# Grain-boundary barriers and the Levinson law from a two-node model

A grain boundary in polycrystalline silicon traps electrons and raises a potential barrier against its own carriers. Two electrostatic nodes joined by one capacitor give the height of this barrier, and the barrier adds an exponential factor to the gate-voltage dependence of the transistor current.

## Premises and conventions

The film is n-channel silicon. Flat grain boundaries stand at equal spacing $L_g$ along the current direction $x$.

- $n$ is the density of a uniform, fixed positive background, in elementary charges per volume. A neutral grain core holds free electrons at the same density $n$.
- $N_t$ is the number of traps per area of boundary plane. An empty trap is neutral and a filled one carries $-q$, with $q>0$.
- The traps are deep: a boundary captures every electron available to it until all $N_t$ traps are full.
- The region emptied by capture holds no free electrons and ends abruptly (depletion approximation).
- $V_B>0$ is the potential of the grain interior minus that of the boundary, so the electron energy barrier is $qV_B$.
- $\varepsilon$ is the full permittivity of silicon, $\varepsilon=\varepsilon_r\varepsilon_0$.

The example has $L_g=$ 300 nm, $N_t=$ 10¹² cm$^{-2}$ and $T=$ 300 K. The static dielectric constant is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K).

## How far the depletion reaches

Each boundary draws electrons from both sides. If the depleted region extends a distance $d$ on each side, the boundary has captured $2nd$ electrons per area. Two limits apply: $2nd$ cannot exceed $N_t$, and $d$ cannot exceed half a grain. Hence

$$d=\min\!\left(\frac{L_g}{2},\ \frac{N_t}{2n}\right).$$

For $nL_g<N_t$ the grain is fully depleted and some traps stay empty. For $nL_g>N_t$ all traps are full and a neutral core remains.

## The two-node model

By mirror symmetry, one side of one boundary suffices. Put node B on the boundary plane, $x=0$, and node G at the depletion edge, $x=d$. The field vanishes at G, either because G is the mirror plane of the grain or because a neutral core begins there.

All charges are per area:

1. The background charge $qnd$ between the nodes is shared equally, $qnd/2$ to each.
2. Node B also carries this side's half of the trapped charge, $-qnd$.
3. The net charges are therefore $+qnd/2$ on G and $-qnd/2$ on B.
4. The slab between the nodes has capacitance $\varepsilon/d$.

The barrier is charge over capacitance:

$$V_B=\frac{qnd/2}{\varepsilon/d}=\frac{qnd^2}{2\varepsilon}.$$

Inserting the two values of $d$ gives

$$V_B=\begin{cases}\dfrac{qnL_g^2}{8\varepsilon}, & nL_g\le N_t,\\[2ex] \dfrac{qN_t^2}{8\varepsilon n}, & nL_g\ge N_t.\end{cases}$$

The first branch rises with $n$ and the second falls. They meet at the maximum,

$$n_{pk}=\frac{N_t}{L_g},\qquad V_{pk}=\frac{qN_tL_g}{8\varepsilon}.$$

In these units both branches combine into $V_B/V_{pk}=\min(n/n_{pk},\,n_{pk}/n)$. A density a given factor below the peak has the same barrier as one that factor above it.

Inserting the two values of $d$ into $V_B=qnd^2/2\varepsilon$ gives the barrier plotted here against $n$, for grains of 300 nm and 100 nm with $N_t=$ 10¹² cm$^{-2}$ and $\varepsilon_r=$ 11.7 held fixed. Each curve rises while the grain is fully depleted and falls once all traps are full. The smaller grain has a lower peak at a higher density, and beyond that peak the two curves coincide, because the falling branch does not contain $L_g$.

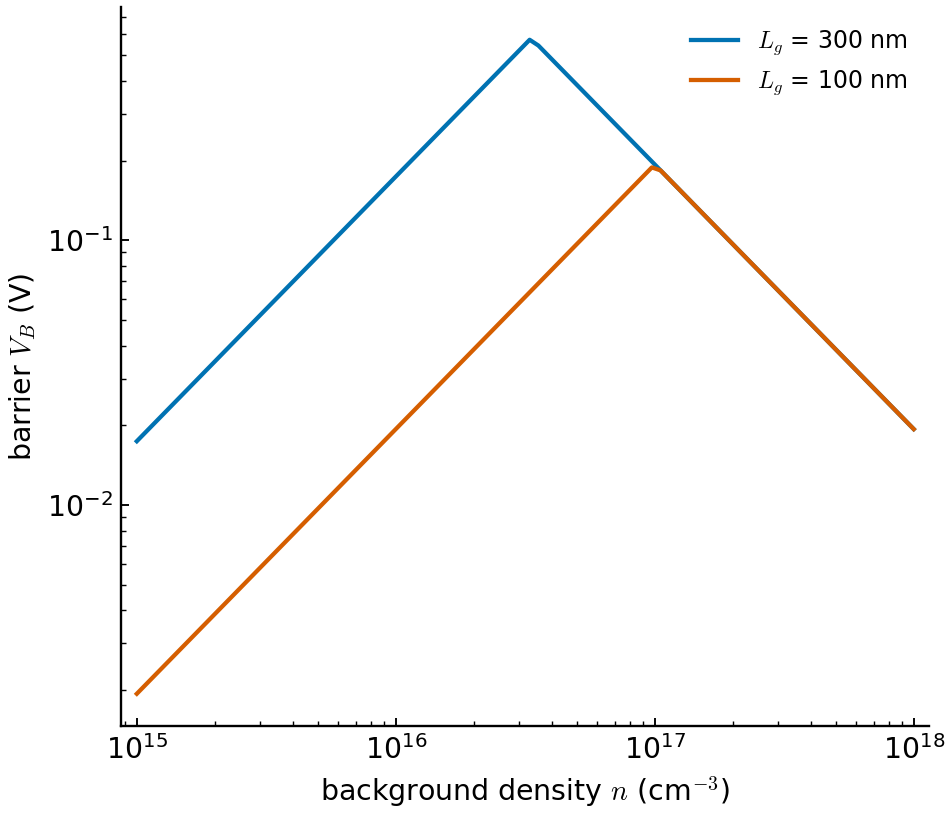

| $n$ (cm$^{-3}$) | $d$ (nm) | Trapped electrons (cm$^{-2}$) | $V_B$ (V) |
|---|---|---|---|
| 10¹⁶ | 150 | 3.00 × 10¹¹ | 0.174 |
| 3.33 × 10¹⁶ (peak) | 150 | 10¹² | 0.580 |
| 10¹⁷ | 50.0 | 10¹² | 0.193 |

## Comparison with the continuous problem

The general statement is Poisson's equation for the potential $\phi$ in the depleted slab, $\phi''=-qn/\varepsilon$ with $\phi'(d)=0$. One integration gives $\phi'=qn(d-x)/\varepsilon$, and a second gives

$$V_B=\phi(d)-\phi(0)=\frac{qnd^2}{2\varepsilon}.$$

This is the two-node result, with no discretisation error. The reason appears when the charge density $\rho(x)$ is left general. Integrating twice and exchanging the order of integration yields

$$V_B=\frac1\varepsilon\int_0^d x\,\rho(x)\,dx=\frac{d}{\varepsilon}\int_0^d\frac{x}{d}\,\rho(x)\,dx.$$

The last integral is the charge assigned to node G with linear weight $x/d$. For uniform $\rho=qn$ it equals $qnd/2$, which is the equal sharing used above.

Adding nodes changes nothing. Divide the slab into $M$ links of length $h=d/M$. Interior nodes carry $qnh$ and the edge node carries $qnh/2$. Link $k$, counted from the boundary, supports all charge beyond it, so

$$V_B=\frac{qnh^2}{\varepsilon}\sum_{k=1}^{M}\left(M-k+\tfrac12\right)=\frac{qnh^2}{\varepsilon}\,\frac{M^2}{2}=\frac{qnd^2}{2\varepsilon}$$

for every $M$. The model with $M=1$ is the smallest member of this family.

## Replacing the background by a gate

In an undoped transistor channel the positive charge sits on the gate. Let the induced electrons occupy a layer of thickness $t_{ch}$ under an oxide of capacitance per area $C_{ox}$. Let $V_{GT}=V_G-V_T$ be the gate voltage above threshold, so that the gate induces a charge $C_{ox}V_{GT}$ per area.

Take the vertical field as $C_{ox}V_{GT}/\varepsilon$ at the oxide side of the layer and zero at its back. Integrating the two-dimensional Poisson equation over the layer thickness gives, for the layer-averaged potential $\bar\phi$ and free-electron density $n_f$,

$$\bar\phi''=-\frac{q}{\varepsilon}\,(n-n_f),\qquad n=\frac{C_{ox}V_{GT}}{q\,t_{ch}}.$$

The gate flux thus acts as the fixed background of the two-node model. This step holds the oxide field constant along the channel, which requires $V_B\ll V_{GT}$.

The example has 100 nm of SiO$_2$ with an assumed relative permittivity of 3.9, so $C_{ox}=$ 3.45 × 10⁻⁸ F/cm$^2$. The layer thickness is first an assumed constant, $t_{ch}=$ 10 nm. The density $n_{pk}$ would then be reached at $V_{GT}=$ 0.155 V. That is less than $V_{pk}$, so the constant-flux premise fails at the peak. The current law below is therefore applied on the falling branch, at larger $V_{GT}$. At $V_{GT}=$ 2 V the barrier is 44.8 mV, less than a twentieth of $V_{GT}$.

## From barrier to current

Let electrons cross each boundary by thermal emission with a one-way velocity $v$ that does not depend on gate voltage. Let the boundaries carry the whole drain voltage $V_D$, with $V_D\ll V_{GT}$. Each of the $L/L_g$ boundaries in a channel of length $L$ then drops $\delta=V_DL_g/L$. This drop lowers the barrier by $\delta/2$ for one direction and raises it by $\delta/2$ for the other. The net flux per area is

$$F=nv\left[e^{-q(V_B-\delta/2)/kT}-e^{-q(V_B+\delta/2)/kT}\right]\approx nv\,\frac{q\delta}{kT}\,e^{-qV_B/kT},$$

to first order in $q\delta/kT$. The current through width $W$ is $I=qWt_{ch}F$. With $qnt_{ch}=C_{ox}V_{GT}$ and the falling branch of $V_B$,

$$I=\mu_0C_{ox}\frac WL V_{GT}V_D\exp\!\left(-\frac{V_1}{V_{GT}}\right),$$

$$\mu_0=\frac{qvL_g}{kT},\qquad V_1=\frac{q^3N_t^2t_{ch}}{8\varepsilon kT\,C_{ox}}.$$

This is the Levinson law. At constant $t_{ch}$, a plot of $\ln[I/(V_{GT}V_D)]$ against $1/V_{GT}$ is a straight line of slope $-V_1$. Here $V_1=$ 3.47 V. The grain size enters $\mu_0$ but not $V_1$, so the slope measures $N_t$ and not $L_g$.

## A layer that thins as the gate voltage rises

A classical electron layer in an undoped, semi-infinite film has the density

$$n(z)=\frac{n_0}{(1+z/a)^2},\qquad a^2=\frac{2\varepsilon kT}{q^2n_0},$$

where $z$ is the depth below the oxide. It satisfies Poisson's equation with Boltzmann statistics, through the potential $-(2kT/q)\ln(1+z/a)$ relative to the surface. Its total is $n_0a$ electrons per area. A uniform layer with the surface density $n_0$ and the same total therefore has thickness $a$. Setting $qn_0a=C_{ox}V_{GT}$ gives

$$t_{ch}=a=\frac{2\varepsilon kT}{q\,C_{ox}V_{GT}}.$$

As a further premise, use this equivalent thickness in the barrier formula. The exponent becomes

$$\frac{qV_B}{kT}=\left(\frac{V_2}{V_{GT}}\right)^2,\qquad V_2=\frac{qN_t}{2C_{ox}}.$$

The inverse first power has turned into an inverse square, and both $\varepsilon$ and $kT$ have cancelled from the exponent. Here $V_2=$ 2.32 V.

The table compares the factor $e^{-qV_B/kT}$ in the two versions.

| $V_{GT}$ (V) | Factor, constant $t_{ch}$ | $t_{ch}=a$ (nm) | Factor, $t_{ch}=a$ |
|---|---|---|---|
| 2 | 0.176 | 7.76 | 0.260 |
| 5 | 0.500 | 3.10 | 0.806 |
| 10 | 0.707 | 1.55 | 0.948 |

At each of these voltages $a$ is below the assumed constant thickness. The thinner layer holds a denser electron gas, its barrier is lower, and its factor is closer to one.

## Extracting the trap density

Let $S_1$ be the magnitude of the slope against $1/V_{GT}$, and $S_2$ that against $1/V_{GT}^2$. Inverting the two laws gives

$$N_t=\sqrt{\frac{8\varepsilon kT\,C_{ox}S_1}{q^3t_{ch}}}\quad\text{(constant }t_{ch}),\qquad N_t=\frac{2C_{ox}}{q}\sqrt{S_2}\quad(t_{ch}=a).$$

The choice of axis matters. Suppose the model device follows the inverse-square law, but its current is read at two voltages $V_a$ and $V_b$ and plotted against $1/V_{GT}$. The apparent slope has magnitude

$$S_1=V_2^2\left(\frac1{V_a}+\frac1{V_b}\right),$$

which depends on the voltage window. With the constant thickness of 10 nm in the first extraction formula:

- the window from 2 V to 5 V returns $N_t=$ 1.04 × 10¹² cm$^{-2}$;
- the window from 5 V to 10 V returns $N_t=$ 6.82 × 10¹¹ cm$^{-2}$.

The input was 10¹² cm$^{-2}$ in both cases. Within these two models, a trap density that falls as the window moves to higher gate voltage indicates a thinning layer. Plotting against $1/V_{GT}^2$ then restores a straight line and returns the input value.